# Reading a graphene gap from a reflection curve

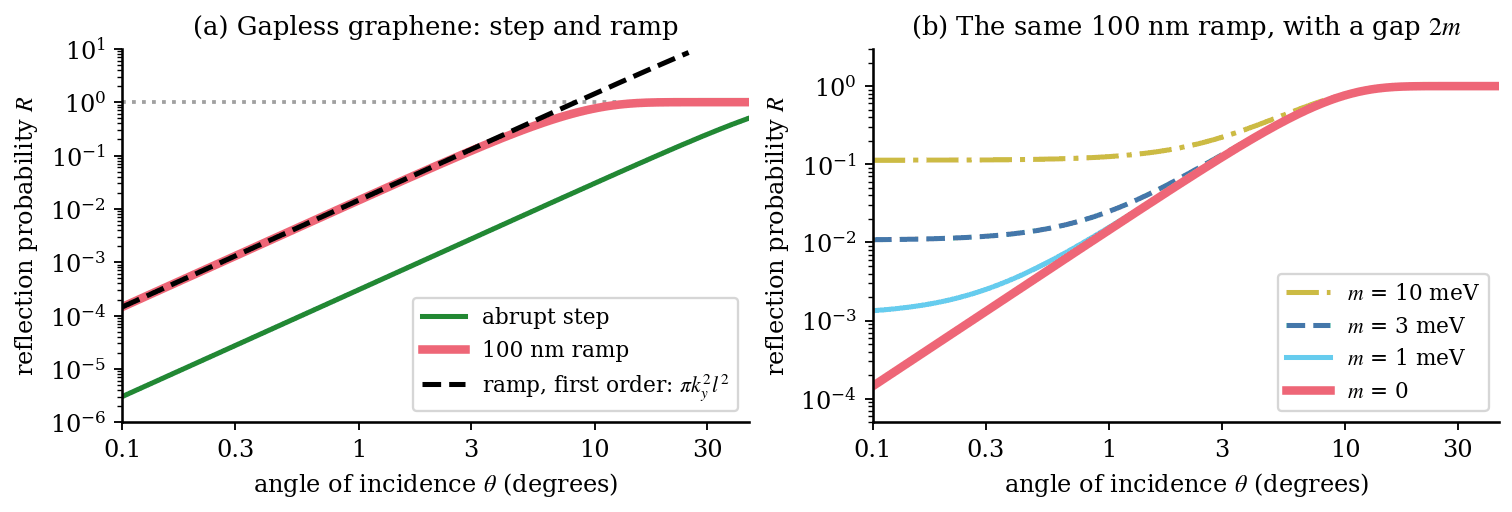

You can get the gap from panel (b) with a ruler and the Fermi energy. Panel (a) shows why.

## What the angle does

These are calculated curves for electrons crossing a ballistic graphene p-n junction, with Fermi energies of ±0.20 eV on the two sides. In (a), follow the green or salmon line from 0.1° to 1°: one decade in angle costs two decades in $R$. So at small angles $R\propto\theta^2$, for the abrupt step and the ramp alike.

The ramp changes the prefactor. At 1°, salmon lies about 50 times above green. The black line gives this prefactor through $l$, a length set by the ramp's slope, and the wavevector along the junction, $k_y$. It works only while $R$ is small: find where it crosses the dotted line, beyond which it can't be a probability.

## What the gap adds

In (b), a gap $2m$ gives the curves a floor. For this ramp, angle and gap enter $R$ only through the sum

$$(E_F\sin\theta)^2+m^2 .$$

The gap therefore acts like a transverse momentum that stays when you aim straight at the junction. A gapless junction reflects as much as a gapped one at normal incidence when $E_F\sin\theta=m$.

Now use the ruler. Extend the yellow floor to the right until it meets salmon, near 3°:

$$m\approx 200\ \text{meV}\times\sin 3^\circ\approx 10\ \text{meV}.$$

Salmon does the calibrating: it turns the floor's height into an angle, so you needn't work out $l$. To do this with your own data, you need a gapless curve for the same ramp. Try the blue curve: your meeting angle should return its 3 meV.

**The decision:** suppose your beam is tilted by 1°. The tilt then counts as much as $m=200\sin1^\circ\approx3.5$ meV. Look at 1° in (b): light blue has nearly merged with salmon, while blue still stands clear. To find a 1 meV half-gap, aim to better than about 0.3°. Check the angular spread too, because averaging over angles also leaves a floor, even without a gap.